Symmetry-allowed l-type resonances in symmetric tops: the A₁ and A₂ labels of the kl = +1 doublet

Problem

The fundamental ν₆ of CH₃Cl is represented by a model: a symmetric top of symmetry C₃ᵥ, in a totally symmetric electronic state and without nuclear spin, that carries one quantum of a doubly degenerate vibration.

(a) Find the off-diagonal couplings (Δl, Δk) with |Δk| ≤ 3 that symmetry allows within this vibrational state, and repeat for D₃ₕ and C₄ᵥ.
(b) Find the signed splitting D(J) = E(A₁) − E(A₂) of the kl = +1 level.
(c) Locate the lines that reach this level from the k = 0 levels of the ground state.

The assumed parameters are the rotational constants B″ = 13300 MHz in the ground state and B = 13250 MHz in the excited state, and the coupling constant q = 15 MHz. All numerical results belong to this model.

Premises and conventions

Energies are divided by h, angular momenta are in units of ħ, J is an integer, and X = J(J + 1). The molecule-fixed z axis is the principal axis, and xz is a mirror plane. The molecule-fixed components of the angular momentum obey [Jx, Jy] = −iJz. With J± = Jx ± iJy and k the eigenvalue of Jz, the rotational phases are fixed by

J∓|J,k⟩ = √[X − k(k ± 1)] |J,k ± 1⟩,   (1)

so J₋ raises k.

The normal coordinates Qx and Qy transform like x and y. Acting on the vibrational ground state, they generate the real normalised states |x⟩ and |y⟩. The combinations |x⟩ ± i|y⟩ have vibrational angular momentum l = ±1 about z. At fixed J, the product of a rotational state and a vibrational state |l⟩ is written |k;l⟩.

The model Hamiltonian is H = H₀ + H₂₂, with

H₀ = ν₀ + BX + (A − B)k² − 2Aζkl,

H₂₂ = (q/2)[T₁(Jx² − Jy²) + T₂(JxJy + JyJx)],   (2)

where T₁ = |x⟩⟨x| − |y⟩⟨y| and T₂ = |x⟩⟨y| + |y⟩⟨x|. Here ν₀ is the vibrational frequency, A the axial rotational constant and ζ the Coriolis constant. Equation (2) defines the sign of q without complex phases: in the state |x⟩, the rotational constant about x exceeds that about y by q.

Symmetry operations act on vibration and rotation together. Turning the molecule-fixed frame by φ about z adds φ to the third Euler angle and subtracts φ from the azimuth of the vibrational displacement. Hence

U(φ)|k;l⟩ = exp[i(k − l)φ] |k;l⟩.   (3)

The reflection σ in the xz plane reverses Qy and acts on rotational functions as the rotation by π about y. With the phases (1), this gives

σ|x⟩ = |x⟩,  σ|y⟩ = −|y⟩,  σ|J,k⟩ = (−1)^(J−k) |J,−k⟩.   (4)

A state invariant under U(2π/3) is A₁ if σ = +1 and A₂ if σ = −1.

A wrong attempt at part (b)

The following five lines reach a wrong answer.

Line 1. The states |1;1⟩ and |−1;−1⟩ have k − l = 0 and are invariant under U(2π/3). Their common energy under H₀ is E₀ = νs + BX, where νs = ν₀ + A − B − 2Aζ.

Line 2. With |l⟩ = (|x⟩ + il|y⟩)/√2, equations (1) and (2) give ⟨1;1|H₂₂|−1;−1⟩ = qX/2.

Line 3. The eigenstates are Ψ± = (|1;1⟩ ± |−1;−1⟩)/√2, with energies E₀ ± qX/2.

Line 4. The spherical components of a vector reflect as σ|l⟩ = −|−l⟩. With the rotational factor in (4), σ|1;1⟩ = (−1)^J |−1;−1⟩.

Line 5. Therefore σΨ± = ±(−1)^J Ψ±. The state Ψ₊ is A₁ for even J and A₂ for odd J, and

D(J) = (−1)^J qJ(J + 1).   (wrong)

In particular, the attempt puts the A₂ component of J = 1 at E₀ + q.

The symptom

The case J = 1 can be solved with real functions, where no phase of |l⟩ enters. Let λx, λy and λz be the direction cosines between the space-fixed Z axis and the molecular axes. They are rotational functions with J = 1, and they obey Jxλx = 0, Jxλy = −iλz, Jxλz = iλy and the cyclic permutations of these relations. It follows that

(Jx² − Jy²)λx = −λx,  (Jx² − Jy²)λy = λy,

(JxJy + JyJx)λx = −λy,  (JxJy + JyJx)λy = −λx.

Consider the function

Φ = |x⟩λx + |y⟩λy.

It is a scalar product of two vectors in the xy plane, so U(φ) leaves it unchanged for every φ. By (3) it has k = l and belongs to the doublet. Each of the two terms in the bracket of (2) turns Φ into −Φ, so

H₂₂Φ = −qΦ.   (5)

The rotation by π about y reverses λx and keeps λy, while σ keeps |x⟩ and reverses |y⟩. Thus σΦ = −Φ. The A₂ component of J = 1 lies at E₀ − q, in contradiction with the attempt.

The same contradiction appears in the intensities. Take the dipole moment to first order in the normal coordinates, so that its space-fixed component for this band is

μZ ∝ Qxλx + Qyλy.   (6)

This operator is A₂, like Φ, and so connects A₁ with A₂. Applied to the ground state with J = 0, which is A₁, it produces Φ. By (5) and line 3, Φ is proportional to Ψ₋ and orthogonal to Ψ₊. With the labels of line 5, the allowed transition A₂ ← A₁ therefore has zero moment, and the forbidden transition A₁ ← A₁ carries the whole intensity of the line R(0).

The faulty line

Line 4 is at fault. Its reflection rule belongs to the vibrational states with Condon–Shortley phases,

|+1⟩′ = −(|x⟩ + i|y⟩)/√2,  |−1⟩′ = (|x⟩ − i|y⟩)/√2,

for which (4) gives σ|l⟩′ = −|−l⟩′. Line 2 had already chosen

|+1⟩ = (|x⟩ + i|y⟩)/√2,  |−1⟩ = (|x⟩ − i|y⟩)/√2,

for which (4) gives

σ|l⟩ = +|−l⟩.   (7)

The attempt takes the Hamiltonian from one basis and the reflection from the other, which replaces σ by −σ. The operator −σ also squares to unity and commutes with H, so the attempt passes both of these checks while exchanging A₁ and A₂ at every J.

The mended derivation

The unprimed states and the rule (7) are used from here on.

Step 1. The principal rotation. If H commutes with U(2π/n), equation (3) shows that each matrix element equals itself times exp[2πi(Δk − Δl)/n]. The element vanishes unless

Δk − Δl ≡ 0 (mod n).   (8)

For several degenerate modes that each transform like (x, y), the phases multiply and Δl becomes ΣΔl. Within the present state Δl is 0 or ±2. For n = 3, the off-diagonal solutions with |Δk| ≤ 3 are

(Δl, Δk) = (2, 2), (2, −1), (0, 3)

and their Hermitian conjugates, which have both signs reversed.

Step 2. The vertical mirror. Define L₊ = |+1⟩⟨−1| = (T₁ + iT₂)/2 and its adjoint L₋ = (T₁ − iT₂)/2. The reflection σ exchanges L₊ and L₋, sends J± to −J∓, and reverses Jz. With {a, b} = ab + ba, the Hermitian operators

O(2, 2) = L₊J₋² + L₋J₊²,

O(2, −1) = L₊{J₊, Jz} + L₋{J₋, Jz},

O(0, 3) = {J₊³ + J₋³, Jz}

are all invariant under σ. Since U(2π/3) and σ generate the group, all three couplings are allowed in C₃ᵥ. The model (2) retains the first and sets the coefficients of the other two to zero.

Step 3. The other groups. In D₃ₕ the horizontal mirror acts on rotational functions as the rotation by π about z, which gives the factor (−1)^k. It multiplies both components of the degenerate vibration by the same sign. Within one vibrational state Δk must therefore be even, which removes (2, −1) and (0, 3) and keeps (2, 2).

In C₄ᵥ, equation (8) with n = 4 allows both (2, 2) and (2, −2), and it excludes (2, −1) and (0, 3). The operator O(2, −2) = L₊J₊² + L₋J₋² is also invariant under σ, so both couplings survive in the full group. This completes the list for |Δk| ≤ 3 asked for in part (a).

Step 4. The matrix element. Since J∓² = Jx² − Jy² ∓ i(JxJy + JyJx), equation (2) becomes H₂₂ = (q/2)O(2, 2). Applying (1) twice gives

⟨k + 1;+1|H₂₂|k − 1;−1⟩ = (q/2)√{[X − k(k − 1)][X − k(k + 1)]}.   (9)

The Hamiltonian conserves k − l, so the two states with k − l = 0 form a closed block for each J ≥ 1. Setting k = 0 in (9) gives the off-diagonal element qX/2. Lines 1 to 3 therefore stand: Ψ± has the energy E₀ ± qX/2.

Step 5. The labels. Equations (4) and (7) give

σ|1;1⟩ = (−1)^(J+1) |−1;−1⟩,  σΨ± = ±(−1)^(J+1) Ψ±.

Thus Ψ₊ is A₁ for odd J and A₂ for even J, and Ψ₋ has the other label. The answer to part (b) is

D(J) = E(A₁) − E(A₂) = (−1)^(J+1) qJ(J + 1).   (10)

At J = 1 the A₂ component is Ψ₋ at E₀ − q, in agreement with (5).

Step 6. Independence of the phases. Within the doublet σ has the eigenvalue +1 on A₁ and −1 on A₂, so D = Tr(σH). The diagonal elements of σ in the basis |1;1⟩, |−1;−1⟩ vanish, and hence

D = 2 Re[⟨1;1|σ|−1;−1⟩ ⟨−1;−1|H|1;1⟩].

Replacing |l⟩ by exp(ilδ)|l⟩ multiplies the first factor by exp(−2iδ) and the second by exp(2iδ), which leaves D unchanged. In the primed basis both factors change sign, and (10) follows again. The attempt changed the sign of the first factor and kept that of the second.

Step 7. The lines. A ground-state level with k = 0 and angular momentum J″ has the energy B″J″(J″ + 1) and, by (4), σ = (−1)^J″. The A₂ operator (6) requires an upper level with σ = (−1)^(J″+1). By step 5, the Q branch (J″ = J) ends on Ψ₊, while the R branch (J″ = J − 1) and the P branch (J″ = J + 1) end on Ψ₋. With each line named by J″, the answer to part (c) is

Q(J) = νs + (B − B″ + q/2)X,

R(J − 1) = νs + (B − q/2)X − B″J(J − 1),

P(J + 1) = νs + (B − q/2)X − B″(J + 1)(J + 2).   (11)

The size of the error in the ν₆ model

Exchanging the labels amounts to replacing q by −q in (10) and (11). The magnitude of the splitting is unchanged, but its sign is reversed, so D is in error by twice its own magnitude. For the assumed positive q, each Q line is placed too low by qJ(J + 1), and each P or R line too high by the same amount, where J refers to the upper level. The table gives all entries in MHz.

J | D, correct | D, wrong | Q(J) − νs, correct | Q(J) − νs, wrong
1 | 30 | -30 | -85 | -115
2 | -90 | 90 | -255 | -345
5 | 450 | -450 | -1275 | -1725
10 | -1650 | 1650 | -4675 | -6325
20 | -6300 | 6300 | -17850 | -24150

The coefficient of J(J + 1) in the Q branch is B − B″ + q/2 = −42.5 MHz. The attempt gives −57.5 MHz, an error of 35.3 % in magnitude. The line Q(20) is misplaced by 6300 MHz, or 0.210 cm⁻¹. This is 3.7 times the correct separation of Q(19) and Q(20), which is 1700 MHz.

The plot below shows Q(J) − νs with the correct and the wrong labels for B − B″ = -50 MHz and q = 15 MHz; the lines lie at the integer values of J. The two curves lie on opposite sides of the uncoupled branch with q = 0, the correct one above it by qJ(J + 1)/2 and the wrong one below it by the same amount. Their separation is the magnitude of the splitting, |D(J)| = qJ(J + 1).

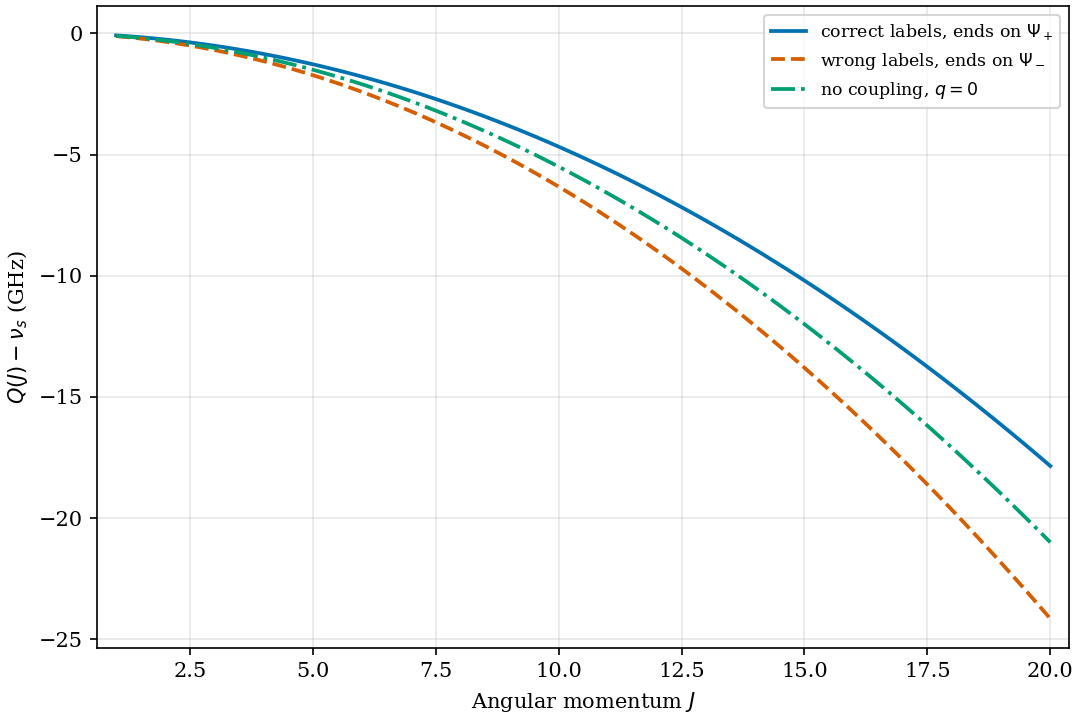

The error also passes into constants deduced from the lines. If B″ and q are known and B is taken from the Q branch with the wrong labels, the result is B + q = 13265 MHz in place of 13250 MHz. If q is instead left free in a fit of all three branches, the wrong labels reproduce every position in (11) and return q = -15 MHz in place of 15 MHz. By (2), that result interchanges the rotational constants about the axes parallel and perpendicular to the vibrational displacement.